# Overlap repulsion of closed shells in a two-orbital model

When two like orbitals overlap, their antibonding level rises by more than their bonding level falls, provided that the coupling and the overlap have opposite signs. With both levels filled, the difference is a repulsive energy. This page derives that energy and its force, and shows that for a coupling proportional to the overlap the repulsion decays, in the limit of small overlap, with twice the exponent of the bond integral. The result is then evaluated for a model of the O 2pσ contact between two anions in MgO.

## 1. Premises and conventions

**P1. Basis.** Two identical atoms lie a distance $R$ apart. Each carries one real, normalised orbital, $\phi_a$ or $\phi_b$, that moves rigidly with it. The two orbitals are linearly independent, and the one-electron states are sought in their span. The phases are chosen so that reflection in the plane midway between the atoms turns $\phi_a$ into $\phi_b$.

**P2. Hamiltonian.** The electrons move independently in a real, Hermitian, spin-independent Hamiltonian $\hat H$. It is unchanged by the reflection and does not depend on the occupations. Three numbers then describe the pair, the on-site energy $\varepsilon$, the off-diagonal element $h$ and the overlap $S$:

$$
\varepsilon=\langle\phi_a|\hat H|\phi_a\rangle=\langle\phi_b|\hat H|\phi_b\rangle,\qquad
h=\langle\phi_a|\hat H|\phi_b\rangle,\qquad
S=\langle\phi_a|\phi_b\rangle .
$$

For linearly independent, normalised orbitals the Cauchy–Schwarz inequality gives $|S|<1$.

**P3. Closed shells.** Each atom brings two electrons. By the Pauli principle a spatial orbital holds at most two.

**P4. Energy.** The energy $E$ of the model is the sum of the occupied one-electron levels, with no separate electrostatic term. The on-site energy $\varepsilon$ is independent of $R$, while $h$ and $S$ vanish as $R\to\infty$. The separated atoms therefore have the energy $4\varepsilon$, and the interaction energy is $\Delta E=E-4\varepsilon$. A positive $\Delta E$ is called a repulsion.

**P5. Proportional coupling.** The combination $h-\varepsilon S$ is proportional to the overlap,

$$
h-\varepsilon S=-\kappa S ,
$$

with a positive energy $\kappa$ that is independent of $R$.

Sections 2 to 5 use P1 to P4, and P5 enters in Section 6. The functions $h(R)$ and $S(R)$ are taken to be differentiable, and a prime denotes $d/dR$.

## 2. The two levels

Write a state as $\psi=c_a\phi_a+c_b\phi_b$ and collect the coefficients in a column $\mathbf c$. Its energy is the quotient $\mathbf c^{T}\mathbf H\mathbf c/\mathbf c^{T}\mathbf S\mathbf c$, where

$$
\mathbf H=\begin{pmatrix}\varepsilon&h\\h&\varepsilon\end{pmatrix},\qquad
\mathbf S=\begin{pmatrix}1&S\\S&1\end{pmatrix}.
$$

Making the quotient stationary with respect to both coefficients, at the value $\lambda$, gives the generalised eigenvalue problem

$$
(\mathbf H-\lambda\mathbf S)\,\mathbf c=0 . \tag{1}
$$

A nonzero solution requires a vanishing determinant. The determinant is a difference of two squares and factorises:

$$
(\varepsilon-\lambda)^2-(h-\lambda S)^2
=\big[\varepsilon+h-\lambda(1+S)\big]\big[\varepsilon-h-\lambda(1-S)\big].
$$

The first factor vanishes for the solution with $c_b=c_a$, the second for the solution with $c_b=-c_a$. The squared norm of $\phi_a\pm\phi_b$ is $2(1\pm S)$, so the levels and their normalised states are

$$
E_\pm=\frac{\varepsilon\pm h}{1\pm S},\qquad
\psi_\pm=\frac{\phi_a\pm\phi_b}{\sqrt{2(1\pm S)}} . \tag{2}
$$

The two states are orthogonal because one is even and the other odd under the reflection.

To measure the levels from $\varepsilon$, define the coupling

$$
t=h-\varepsilon S .
$$

Substituting $h=t+\varepsilon S$ turns the numerator in (2) into $\varepsilon(1\pm S)\pm t$, and hence

$$
E_\pm=\varepsilon\pm\frac{t}{1\pm S}. \tag{3}
$$

The coupling $t$ does not depend on the zero of energy. Adding a constant $U$ to $\hat H$ changes $\varepsilon$ to $\varepsilon+U$ and $h$ to $h+US$, and the two changes cancel in $t$. The element $h$ by itself lacks this property: at nonzero overlap even its sign can be changed by moving the zero.

For $S>0$ and $t<0$, the even state is the bonding state and lies $|t|/(1+S)$ below $\varepsilon$. The odd state is the antibonding state and lies $|t|/(1-S)$ above $\varepsilon$. The rise exceeds the fall by the factor $(1+S)/(1-S)$.

## 3. Filling both levels

Two spatial orbitals hold four electrons, so P3 leaves one possible occupation: two electrons in $\psi_+$ and two in $\psi_-$. By P4 the energy is $E=2E_++2E_-$. With (3),

$$
\Delta E=2t\left(\frac{1}{1+S}-\frac{1}{1-S}\right)
=2t\,\frac{(1-S)-(1+S)}{1-S^2}
=-\frac{4St}{1-S^2}.
$$

Restoring $h$ and $\varepsilon$ gives the closed-shell interaction energy,

$$
\boxed{\;\Delta E=\frac{4S\,(\varepsilon S-h)}{1-S^2}\;} \tag{4}
$$

Three consequences follow from its form.

- The denominator is positive, so the interaction is repulsive when $S$ and $t$ have opposite signs and attractive when they have the same sign.
- At $S=0$ the energy vanishes whatever the value of $h$. The levels $\varepsilon\pm h$ are then split symmetrically, and the gain of two electrons cancels the loss of the other two.
- Reversing the sign of one orbital reverses $S$, $h$ and $t$ together and leaves the product $St$ unchanged. Thus $\Delta E$ depends neither on the phase convention nor on the zero of energy.

## 4. The density of the filled pair

Let $\mathbf c_\pm$ be the coefficient columns of the states (2). The density matrix, with two electrons in each state, is

$$
\mathbf P=2\left(\mathbf c_+\mathbf c_+^{T}+\mathbf c_-\mathbf c_-^{T}\right).
$$

Its diagonal elements are $1/(1+S)+1/(1-S)$, and its off-diagonal elements are $1/(1+S)-1/(1-S)$. Therefore

$$
\mathbf P=\frac{2}{1-S^2}\begin{pmatrix}1&-S\\-S&1\end{pmatrix}=2\,\mathbf S^{-1}. \tag{5}
$$

The Hamiltonian has dropped out: when the basis is full, the overlap fixes the density matrix. The energy is $\operatorname{Tr}(\mathbf P\mathbf H)=4(\varepsilon-hS)/(1-S^2)$, and subtracting $4\varepsilon$ returns (4).

The electron density belonging to (5) is

$$
n(\mathbf r)=\frac{2\phi_a^2+2\phi_b^2-4S\,\phi_a\phi_b}{1-S^2}.
$$

On the midplane $\phi_a=\phi_b$, so there $n=4\phi_a^2/(1+S)$. Two superposed atomic densities would give $4\phi_a^2$. For $S>0$, filling both levels thus lowers the density on the midplane by the factor $1/(1+S)$.

The integral of the cross term in $n$ is the overlap population,

$$
N_{ab}=2P_{ab}S=-\frac{4S^2}{1-S^2}. \tag{6}
$$

It is negative for either sign of $S$. The two on-site terms integrate to $4/(1-S^2)$, which together with (6) makes four electrons.

## 5. The bond integral and the pair repulsion

An orthogonal tight-binding model works with orthonormal orbitals. For the pair these are the symmetrically orthogonalised (Löwdin) orbitals

$$
\chi_a=\frac{\psi_++\psi_-}{\sqrt2},\qquad
\chi_b=\frac{\psi_+-\psi_-}{\sqrt2}.
$$

They are orthonormal because the $\psi_\pm$ are. They are mirror images of each other, and they reduce to $\phi_a$ and $\phi_b$ at $S=0$.

Since $\hat H$ is diagonal in the states $\psi_\pm$, its off-diagonal element between $\chi_a$ and $\chi_b$ is half the difference of the levels, and its diagonal element is their mean. We call the off-diagonal element the **bond integral** $\beta$ and write $\tilde\varepsilon$ for the diagonal one. From (3),

$$
\beta=\frac{E_+-E_-}{2}=\frac{t}{1-S^2},\qquad
\tilde\varepsilon=\frac{E_++E_-}{2}=\varepsilon-S\beta . \tag{7}
$$

The levels are therefore $E_\pm=\varepsilon-S\beta\pm\beta$: a symmetric splitting about a shifted centre. For general occupations $n_+$ and $n_-$, the level sum measured from $\varepsilon$ is

$$
n_+(E_+-\varepsilon)+n_-(E_--\varepsilon)=(n_+-n_-)\,\beta-(n_++n_-)\,S\beta .
$$

The first term is the bond energy that an orthogonal model with a fixed on-site energy $\varepsilon$ and hopping $\beta$ would give. The second is the overlap term, equal to $-S\beta$ per electron in either level. Such a model reproduces the level sum when this term is added to it as a pair potential. For closed shells $n_+=n_-=2$, the bond energy vanishes, and the pair potential is the whole interaction:

$$
\Delta E=-4S\beta . \tag{8}
$$

## 6. Decay exponents

For a function $f(R)$ that does not vanish at the distance considered, define the local decay exponent as $-f'/f$. It is the exponent of the exponential that matches $f$ in value and slope at that distance. We need four of them:

$$
q_S=-\frac{S'}{S},\qquad q_t=-\frac{t'}{t},\qquad
q=-\frac{\beta'}{\beta},\qquad p=-\frac{\Delta E'}{\Delta E}.
$$

Exponents add when functions are multiplied, so (8) gives

$$
p=q+q_S . \tag{9}
$$

The factor $1/(1-S^2)$ has the exponent $-2SS'/(1-S^2)=2q_SS^2/(1-S^2)$. Applying the product rule to $\beta$ in (7) then gives

$$
q=q_t+\frac{2S^2}{1-S^2}\,q_S . \tag{10}
$$

As $S\to0$ these relations reduce to $q=q_t$ and $p=q_t+q_S$. The ratio of $p$ to $q$ is thus set by how the coupling decays compared with the overlap, which P1 to P4 leave open.

Now impose P5, $t=-\kappa S$. Equations (7) and (4) become

$$
\beta=-\frac{\kappa S}{1-S^2},\qquad
\Delta E=\frac{4\kappa S^2}{1-S^2}=\frac{4\beta^2}{\kappa}\,(1-S^2). \tag{11}
$$

Because $\kappa>0$, the interaction is repulsive at every nonzero overlap. Comparison with (6) shows that $\Delta E=-\kappa N_{ab}$, so each electron removed from the overlap population costs the energy $\kappa$. The leading term of $\beta$ is linear in $S$. The leading term of $\Delta E$ is $4\kappa S^2$, and it falls short of the full value by the fraction $S^2$.

Under P5 we have $q_t=q_S$. Inserting this in (10), and the result in (9), gives

$$
q=q_S\,\frac{1+S^2}{1-S^2},\qquad p=\frac{2q_S}{1-S^2}. \tag{12}
$$

Wherever $q_S\neq0$, the ratio is

$$
\boxed{\;\frac pq=\frac{2}{1+S^2}\;\longrightarrow\;2\quad\text{as } S\to0\;} \tag{13}
$$

This is the rule $p=2q$. It rests on P1 to P5 and on the limit of small overlap. At finite overlap the ratio lies below 2 by the fraction $S^2/(1+S^2)$.

No particular form of $S(R)$ was used. If the overlap is a pure exponential, the leading terms are $\beta\propto e^{-q_SR}$ and $\Delta E\propto e^{-2q_SR}$. If it is a power law $R^{-m}$, then $q_S=m/R$, and the leading terms are $\beta\propto R^{-m}$ and $\Delta E\propto R^{-2m}$.

## 7. The force

Define the force as $F=-\Delta E'$, so that a positive $F$ pushes the atoms apart. To obtain it from the levels, differentiate (1) with respect to $R$ and multiply from the left by $\mathbf c^{T}$. The term containing $\mathbf c'$ vanishes, because the matrices are symmetric and so $\mathbf c^{T}(\mathbf H-\lambda\mathbf S)=0$. With the normalisation $\mathbf c^{T}\mathbf S\mathbf c=1$, this leaves the Hellmann–Feynman relation for a non-orthogonal basis:

$$
E_\pm'=\mathbf c_\pm^{T}\left(\mathbf H'-E_\pm\mathbf S'\right)\mathbf c_\pm
=\pm\frac{h'-E_\pm S'}{1\pm S}.
$$

The last step uses $\varepsilon'=0$ from P4. Under P5, $h'=(\varepsilon-\kappa)S'$ and $E_\pm=\varepsilon\mp\kappa S/(1\pm S)$. The numerator is then $-\kappa S'/(1\pm S)$, and

$$
E_\pm'=\mp\frac{\kappa S'}{(1\pm S)^2}.
$$

Summing over the four electrons gives

$$
F=-2\left(E_+'+E_-'\right)=-\frac{8\kappa SS'}{(1-S^2)^2}
=\frac{8\kappa\,q_SS^2}{(1-S^2)^2}=p\,\Delta E . \tag{14}
$$

The last equality follows from (11) and (12) and agrees with the definition of $p$. The force pushes the atoms apart wherever $|S|$ decreases with distance.

## 8. The overlap of two 2pσ orbitals

To apply these results we need $S(R)$. Place atom $a$ at $z=0$ and atom $b$ at $z=R$, and let $r_a$ and $r_b$ be the distances from them. Take normalised Slater 2p orbitals with exponent $\zeta$, directed along the axis:

$$
\phi_a=\sqrt{\frac{\zeta^5}{\pi}}\;z\,e^{-\zeta r_a},\qquad
\phi_b=\sqrt{\frac{\zeta^5}{\pi}}\;(R-z)\,e^{-\zeta r_b}.
$$

Their positive lobes point at each other, which is the phase convention of P1.

Introduce the prolate spheroidal coordinates $\xi=(r_a+r_b)/R\ge1$ and $\eta=(r_a-r_b)/R$, with $-1\le\eta\le1$. In them $z=R(1+\xi\eta)/2$ and $R-z=R(1-\xi\eta)/2$. After integration over the azimuth the volume element is $2\pi(R/2)^3(\xi^2-\eta^2)\,d\xi\,d\eta$. With $\rho=\zeta R$,

$$
S=\frac{\rho^5}{16}\int_1^\infty d\xi\;e^{-\rho\xi}\int_{-1}^{1}d\eta\;(1-\xi^2\eta^2)(\xi^2-\eta^2).
$$

The inner integral equals $-\tfrac23+\tfrac{12}{5}\xi^2-\tfrac23\xi^4$. Repeated integration by parts gives the remaining integrals,

$$
\int_1^\infty\xi^k e^{-\rho\xi}\,d\xi=e^{-\rho}\sum_{j=0}^{k}\frac{k!}{(k-j)!}\,\rho^{-j-1}.
$$

In the sum of the three terms, the coefficients of $e^{-\rho}\rho^{-1}$ through $e^{-\rho}\rho^{-5}$ are $\tfrac{16}{15}$, $\tfrac{32}{15}$, $-\tfrac{16}{5}$, $-16$ and $-16$. Multiplying by $\rho^5/16$ gives

$$
S=\frac{e^{-\rho}}{15}\left(\rho^4+2\rho^3-3\rho^2-15\rho-15\right). \tag{15}
$$

As $R\to0$ this tends to $-1$, as it must, since $\phi_b$ then becomes $-\phi_a$. Differentiating (15) gives the exponent of the overlap,

$$
q_S=\zeta\;\frac{\rho\,(\rho^3-2\rho^2-9\rho-9)}{\rho^4+2\rho^3-3\rho^2-15\rho-15}. \tag{16}
$$

By Descartes' rule of signs, the quartic and the cubic each have one positive root. The root of the quartic, $\rho=$ 2.51, is a node of the overlap. The root of the cubic, $\rho=$ 4.47, is its maximum. Beyond the maximum the overlap is positive and decreasing, so the force (14) pushes the atoms apart. For large $\rho$, $q_S=\zeta\,[1-4/\rho+O(\rho^{-2})]$, and the exponents tend to $q=\zeta$ and $p=2\zeta$.

## 9. Numerical illustration: the anion contact in a model of MgO

MgO has the rock-salt structure (as compiled by Miglio, 2020). In this structure the anions form a face-centred cubic lattice, and nearest anions lie half a face diagonal apart, at $R_0=a/\sqrt2$ for a cube edge $a$. We model one such contact as an isolated pair of closed-shell O²⁻ ions obeying P1 to P5. Each ion contributes the filled 2p orbital that points along the line joining them.

The model has three assumed parameters: the cube edge $a=$ 4.2 Å, the Slater exponent $\zeta=$ 3.0 Å⁻¹ and the coupling constant $\kappa=$ 10 eV. The numbers below are therefore those of the model and not measured properties of MgO. No value of $\varepsilon$ is needed, because it does not appear in (11).

The contact distance is $R_0=$ 2.97 Å. This gives $\rho=$ 8.91, which lies beyond the maximum of the overlap. Equation (15) gives $S=$ 0.0660, and P5 gives $t=$ −0.660 eV.

By (3), the bonding level falls by 0.6192 eV and the antibonding level rises by 0.7067 eV. With two electrons in each level, the repulsion is twice the difference, $\Delta E=$ 0.175 eV, in agreement with (11). The overlap population (6) is −0.0175 electrons, and the force (14) is 0.589 eV/Å.

The table evaluates (11), (12), (15) and (16) at $R_0$, and at a shorter and a longer contact with the same $\zeta$ and $\kappa$.

| $R$ (Å) | $S$ | $\beta$ (eV) | $\Delta E$ (eV) | $q$ (Å⁻¹) | $p$ (Å⁻¹) | $p/q$ |
|---|---|---|---|---|---|---|
| 2.50 | 0.137 | −1.39 | 0.763 | 1.47 | 2.88 | 1.963 |
| 2.97 | 0.0660 | −0.663 | 0.175 | 1.69 | 3.36 | 1.991 |
| 3.50 | 0.0256 | −0.257 | 0.0263 | 1.88 | 3.76 | 1.999 |

Both exponents grow from row to row and stay below their limits $\zeta$ and $2\zeta$, so neither $\beta$ nor $\Delta E$ is a single exponential over this range. Their ratio follows (13). It lies below 2 by 1.8 % at the shortest contact and by 0.43 % at $R_0$.

Compared with the bond integral $|\beta|$, the repulsion $\Delta E$ falls almost twice as steeply with $R$ on the logarithmic scale of the figure, drawn for $\zeta=$ 3.0 Å⁻¹ and $\kappa=$ 10 eV. Both curves flatten towards the maximum of the overlap at $R=$ 1.49 Å. The small-overlap form $4\beta^2/\kappa$, which obeys $p=2q$ exactly, lies above $\Delta E$ by the factor $1/(1-S^2)$ and departs from it visibly only at the shortest distances.

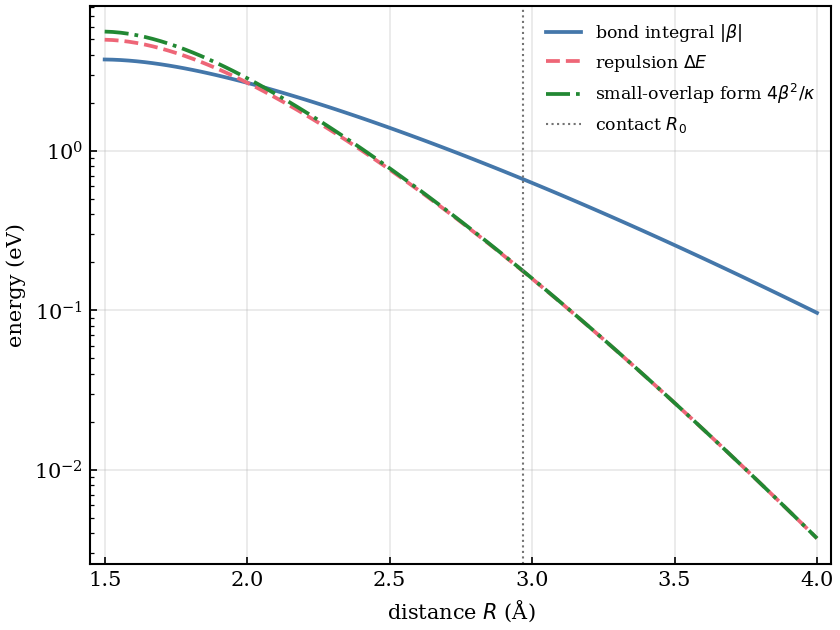

From the longest contact to the shortest, the magnitude of the bond integral grows by a factor of 5.44. The rule $p=2q$ predicts that the repulsion grows by the square of this factor, 29.5. The full expression (11) gives a factor of 29.0.